# The Gross–Neveu mass of a dimerised chain: a lost spin factor in the exponent

**The first attempt in these notes is wrong.** It counts the filled band once, although electrons of two spin directions fill it twice, and so it doubles the exponent of the dynamical mass. I write the attempt out, expose it with a force balance, locate the faulty line and redo the calculation.

## Model and conventions

I want the gap and the ordering temperature of a charge-density-wave chain, with orthorhombic TaS₃ as the setting. In place of the compound I treat a model: a long ring with spacing $a$, one orbital per site and one electron per site. The half filling and all parameters are assumed, so every result belongs to the model and is no statement about TaS₃. The Hamiltonian is

$$
H=-\sum_{n,\sigma}(t-\alpha y_n)\left(c^\dagger_{n\sigma}c_{n+1,\sigma}+\text{h.c.}\right)+\frac{\kappa}{2}\sum_n y_n^2,\qquad y_n=u_{n+1}-u_n ,
\tag{1}
$$

where $\sigma$ is the spin and $u_n$ the displacement of site $n$. I assume a hopping $t$ = 1 eV, a coupling $\alpha$ = 2 eV/Å and a spring constant $\kappa$ = 20 eV/Å$^2$. The undistorted band has the full width $W=4t$.

The displacements are classical and static, $u_n=(-1)^n u$. The hoppings then alternate between $t_\pm=t\pm s/2$, with $s=4\alpha u$. With $x=ka$ in the reduced zone $-\pi/2<x\le\pi/2$, the levels are $\pm\varepsilon(x)$, where

$$
\varepsilon^2=t_+^2+t_-^2+2t_+t_-\cos 2x=4t^2\cos^2x+s^2\sin^2x .
\tag{2}
$$

A translation by one site reverses $s$, so I take $s\ge0$. For $s<2t$ the gap is $2s$.

For $s\ll t$ and a small wave number $q$ measured from the zone edge, (2) becomes $\varepsilon^2=(\hbar vq)^2+s^2$ with $\hbar v=2ta$. This is the Dirac spectrum of a two-component field $\psi$ with mass $s$, expressed as an energy. In units $\hbar=v=1$ the Gross–Neveu model with $N$ such fields, or flavours, is

$$
\mathcal L=\sum_{j=1}^N\bar\psi_j\, i\gamma^\nu\partial_\nu\psi_j+\frac{g^2}{2}\Big(\sum_{j=1}^N\bar\psi_j\psi_j\Big)^2 .
$$

It follows from

$$
\mathcal L'=\sum_{j=1}^N\bar\psi_j\,(i\gamma^\nu\partial_\nu-s)\,\psi_j-\frac{s^2}{2g^2}
$$

on eliminating $s=-g^2\sum_j\bar\psi_j\psi_j$. The reversal of $s$ is its discrete chiral symmetry. Once the fermions are integrated out, the action of $s$ is $N$ times a functional that depends on the coupling through $Ng^2$. The limit $N\to\infty$ at fixed $Ng^2$ is therefore given by the saddle point. I adopt the uniform saddle point as a premise at each $N$, and $T_c$ below means its transition temperature. The continuum formulas further assume $s\ll t$ and $k_BT\ll t$.

I measure energies by $U$, defined as $\hbar v$ times the energy per length, which is $2t$ times the energy per site. Its zero is the ground state at $s=0$. The elastic energy $2\kappa u^2$ per site then becomes

$$
U_{\rm el}=\frac{s^2}{2g^2},\qquad g^2=\frac{2\alpha^2}{\kappa t}.
$$

This identifies the Gross–Neveu coupling of the chain, $g^2$ = 0.400.

## The wrong attempt

I sum the lower band with the measure $dk/2\pi$ over the reduced zone. With $z=s/2t$,

$$
U_1(s)=-\frac{2t}{\pi}\int_0^{\pi/2}\left[\varepsilon(x)-2t\cos x\right]dx=-\frac{4t^2}{\pi}\left[\mathsf E(1-z^2)-1\right].
\tag{3}
$$

Here $\mathsf E(\mu)=\int_0^{\pi/2}(1-\mu\sin^2x)^{1/2}dx$ is the complete elliptic integral of the second kind, and $\mathsf K(\mu)$ below is that of the first kind. For small $z$,

$$
\mathsf E(1-z^2)\simeq1+\frac{z^2}{2}\left(\ln\frac4z-\frac12\right),\qquad \mathsf K(1-z^2)\simeq\ln\frac4z .
$$

The first expansion turns (3) into

$$
U_1(s)=\frac{s^2}{4\pi}\left(\ln\frac{s^2}{\Lambda^2}-1\right),\qquad \Lambda=\frac{8t}{e}=\frac{2W}{e},
\tag{4}
$$

where $e$ is the base of natural logarithms. For the model, $\Lambda$ = 2.94 eV.

Now comes the false reasoning: the spinor has two components and the electron has two spin states, so I take the spin to be included already and write

$$
U(s)=\frac{s^2}{2g^2}+U_1(s).\qquad\textbf{(wrong)}
\tag{5}
$$

The derivative is $s/g^2+(s/\pi)\ln(s/\Lambda)$, which vanishes at

$$
m_{\rm w}=\Lambda\,e^{-\pi/g^2}.\qquad\textbf{(wrong)}
\tag{6}
$$

This gives $m_{\rm w}$ = 1.14 meV. The thermal calculation, written out below as (11) to (13), then gives the equally wrong ordering temperature $T_{\rm w}$ = 7.52 K. The ratio $2m_{\rm w}/k_BT_{\rm w}$ comes out as 3.53, the same as in the mended calculation, so this ratio cannot reveal the slip.

## The symptom: the atoms are not at rest

At a minimum of the energy the force on each atom vanishes. I test this directly from (1), using the number of electrons and no continuum field.

Define the bond order $b_n=\sum_\sigma\langle c^\dagger_{n\sigma}c_{n+1,\sigma}+\text{h.c.}\rangle$. By the Hellmann–Feynman theorem the tension of bond $n$ is $\alpha b_n+\kappa y_n$. The short bonds have $y=-2u$ and bond order $b_+$, and the long bonds have $y=2u$ and bond order $b_-$. An atom is at rest when its two bonds have equal tension, that is, when $\alpha(b_+-b_-)=4\kappa u$. The ratio of the electronic force to the elastic force,

$$
R=\frac{\alpha^2\,(b_+-b_-)}{\kappa s},
$$

must therefore equal 1.

An electron in the level $-\varepsilon(x)$ contributes $\partial\varepsilon/\partial t_\pm$ to the sum of the bond orders of one kind. A ring of $L$ sites has $L$ electrons and $L/2$ bonds of each kind, so $b_\pm$ is twice the zone average of $\partial\varepsilon/\partial t_\pm$. From (2),

$$
\frac{\partial\varepsilon}{\partial t_+}-\frac{\partial\varepsilon}{\partial t_-}=\frac{2s\sin^2x}{\varepsilon},
$$

and hence

$$
R(s)=\frac{2g^2}{\pi}\int_0^{\pi/2}\frac{\sin^2x\;dx}{\sqrt{\cos^2x+z^2\sin^2x}}
=\frac{2g^2}{\pi}\,\frac{\mathsf K(1-z^2)-\mathsf E(1-z^2)}{1-z^2}.
\tag{7}
$$

At my supposed minimum, $R(m_{\rm w})$ = 2.000. The electrons pull twice as hard as the springs resist, so the energy still falls when the distortion grows.

The size of the mismatch also tells me which factor is at fault. For small $z$, (7) reduces to $R=(2g^2/\pi)\ln(\Lambda/s)$. Suppose a calculation used $N'$ flavours and a cutoff $\Lambda'$, and arrived at $s=\Lambda'\exp[-\pi/(N'g^2)]$. Its force ratio is

$$
R=\frac{2}{N'}+\frac{2g^2}{\pi}\ln\frac{\Lambda}{\Lambda'} .
\tag{8}
$$

A cutoff that is off by a fixed factor leaves a mismatch proportional to $g^2$, which disappears at weak coupling. A wrong flavour count leaves a mismatch that survives as $g^2\to0$. Result (6) gives $R\to2$ in that limit, so the fault lies in the count.

## The faulty line

The faulty line is (5). The measure used in (3) holds

$$
a\int_{-\pi/2a}^{\pi/2a}\frac{dk}{2\pi}=\frac12
$$

electron per site, whereas the model has one. Thus $U_1$ is the energy of one spin direction. The two components of $\psi$ are the right-moving and left-moving waves, and they are used up in forming the two bands $\pm\varepsilon$. Spin is a separate label, the flavour, and the chain has $N=2$.

Both spin directions share the same springs, so the elastic term appears once and the band term twice. In (5) I gave the two terms the wrong relative weight, and that weight is what fixes the exponent.

The plot below shows the force ratio (7) against $s$ for $g^2$ = 0.400 and $t$ = 1 eV, together with the half of it that one spin direction supplies. The one-spin curve reaches $R=1$ at $m_{\rm w}$ = 1.14 meV, where the true ratio is 2.00. Because $R$ falls only logarithmically with $s$, this factor of two moves the true balance of forces all the way out to $s$ = 58.1 meV.

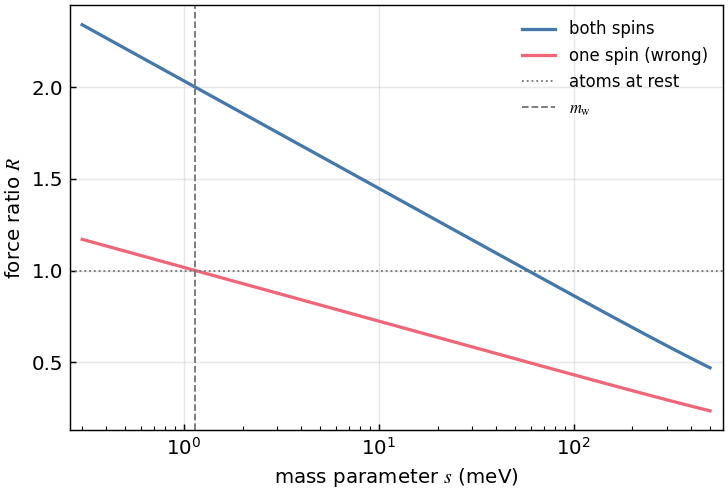

## The mended derivation

### Ground state

For $N$ flavours the energy is $U=s^2/(2g^2)+NU_1$. The potential per flavour, $V=U/N$, is

$$
V(s)=\frac{s^2}{2Ng^2}+\frac{s^2}{4\pi}\left(\ln\frac{s^2}{\Lambda^2}-1\right).
$$

I write the first term as $(s^2/4\pi)\cdot2\pi/(Ng^2)$ and absorb it into the logarithm:

$$
\boxed{\,V(s)=\frac{s^2}{4\pi}\left(\ln\frac{s^2}{m^2}-1\right),\qquad m=\Lambda\exp\left(-\frac{\pi}{Ng^2}\right)}
\tag{9}
$$

Since $V'(s)=(s/\pi)\ln(s/m)$ and $V''(m)=1/\pi>0$, the minimum lies at $s=m$, with $V(m)=-m^2/4\pi$. The condensation energy per site is $-NV(m)/2t=Nm^2/(8\pi t)$.

With $N=2$ the model has $m$ = 58.0 meV, and (8) gives $R=1$. Solving $R(s)=1$ with the unexpanded lattice formula (7) gives 58.1 meV. The small-$z$ expansion thus changes the mass by 0.23 %.

### What the cutoff means

For a linear band with energies $\xi=\hbar vq$ between $-D$ and $D$, the energy of one flavour is

$$
U_1=-\frac{1}{2\pi}\int_{-D}^{D}\left(\sqrt{\xi^2+s^2}-|\xi|\right)d\xi
\simeq\frac{s^2}{4\pi}\left(\ln\frac{s^2}{(2D)^2}-1\right)
\tag{10}
$$

for $s\ll D$. Comparison with (4) shows that $\Lambda=2D$: in (9), $\Lambda$ is the **full** width of a linear band. For the cosine band of (1), the same matching gave $\Lambda=2W/e$, which lies between $W/2$ and $W$. Putting $D$ in place of $2D$ halves $m$. It shifts $\ln m$ by $-\ln2$ and leaves the coefficient of $1/g^2$ unchanged.

### Restoration of the symmetry

The spectrum is symmetric about zero, so at half filling the chemical potential is zero. Thermal electrons and holes contribute equally to the free energy per flavour. With $\varepsilon=\sqrt{\xi^2+s^2}$,

$$
V(s,T)=V(s)-\frac{2k_BT}{\pi}\int_0^\infty\ln\left(1+e^{-\varepsilon/k_BT}\right)d\xi .
\tag{11}
$$

Differentiation gives $\partial V/\partial s=(s/\pi)B$, where

$$
B=\ln\frac sm+2\int_0^\infty\frac{d\xi}{\varepsilon\,(e^{\varepsilon/k_BT}+1)}
=\lim_{D\to\infty}\left[\ln\frac{2D}{m}-\int_0^D\frac{\tanh(\varepsilon/2k_BT)}{\varepsilon}\,d\xi\right].
\tag{12}
$$

The second form uses $\int_0^Dd\xi/\varepsilon\simeq\ln(2D/s)$ for large $D$. Because $\tanh(\varepsilon/2k_BT)/\varepsilon$ decreases with $\varepsilon$, $B$ increases with $s$. There is consequently one minimum at positive $s$ if $B<0$ at $s=0$, and none otherwise. That minimum moves continuously to zero as $B$ at $s=0$ rises to zero.

For large $X$, integration by parts gives

$$
\int_0^X\frac{\tanh y}{y}\,dy\simeq\ln X-\int_0^\infty\frac{\ln y}{\cosh^2y}\,dy=\ln\frac{4e^{\gamma_E}X}{\pi},
$$

where $\gamma_E$ is Euler's constant. With $X=D/2k_BT$, (12) at $s=0$ becomes $B=\ln[\pi k_BT/(e^{\gamma_E}m)]$. The symmetry is restored at

$$
\boxed{\,k_BT_c=\frac{e^{\gamma_E}}{\pi}\,m\,}
\tag{13}
$$

so that $2m/k_BT_c=2\pi e^{-\gamma_E}$ = 3.53. The quantities $N$, $g^2$ and $\Lambda$ enter (11) through $m$ alone, which explains why the wrong attempt had the right ratio.

For the model, $T_c$ = 381.5 K. As a lattice check I include the occupation factor $\tanh(\varepsilon/2k_BT)$ in (7) and let $s\to0$:

$$
\frac{2g^2}{\pi}\int_0^{\pi/2}\frac{\sin^2x}{\cos x}\,\tanh\frac{t\cos x}{k_BT_c}\,dx=1 .
$$

The root of this equation is 381.6 K.

## Size of the error in the model chain

Comparing (6) with (9) at $N=2$ gives

$$
m_{\rm w}=\frac{m^2}{\Lambda},\qquad \frac{m}{m_{\rm w}}=\exp\left(\frac{\pi}{2g^2}\right).
$$

Losing the spin squares the small number $m/\Lambda$, so the error factor grows without bound as the coupling weakens. For the assumed parameters the results are:

| Quantity | Wrong, $N=1$ | Mended, $N=2$ |
|---|---|---|
| Exponent $\pi/(Ng^2)$ | 7.85 | 3.93 |
| Gap $2m$ (meV) | 2.28 | 116 |
| Ordering temperature (K) | 7.52 | 381 |
| Displacement $u=m/4\alpha$ (Å) | 1.43 × 10⁻⁴ | 0.00725 |
| Length $\hbar v/m$ in units of $a$ | 1750 | 34.5 |
| Condensation energy per site (meV) | 5.19 × 10⁻⁵ | 0.268 |
| Force ratio $R$ from (7) | 2.00 | 1.00 |

The gap, the ordering temperature and the displacement are all too small by a factor of 50.8. The condensation energy is too small by $2(m/m_{\rm w})^2$, a factor of 5150.

With the spin counted correctly but a bandwidth inserted for $\Lambda$, I find instead:

| Cutoff used | Mass (meV) | Ratio to the mended mass | $R$ from (7) |
|---|---|---|---|
| Half width $W/2$ (wrong) | 39.4 | 0.680 | 1.10 |
| Full width $W$ (wrong for the cosine band) | 78.8 | 1.36 | 0.923 |
| Matched value $2W/e$ | 58.0 | 1 | 1.00 |

The two cutoff slips multiply the mass by $e/4$ and $e/2$ at any weak coupling. For this model both errors are smaller than that of the spin slip, which lowers the saddle-point ordering temperature from 381 K to 7.52 K.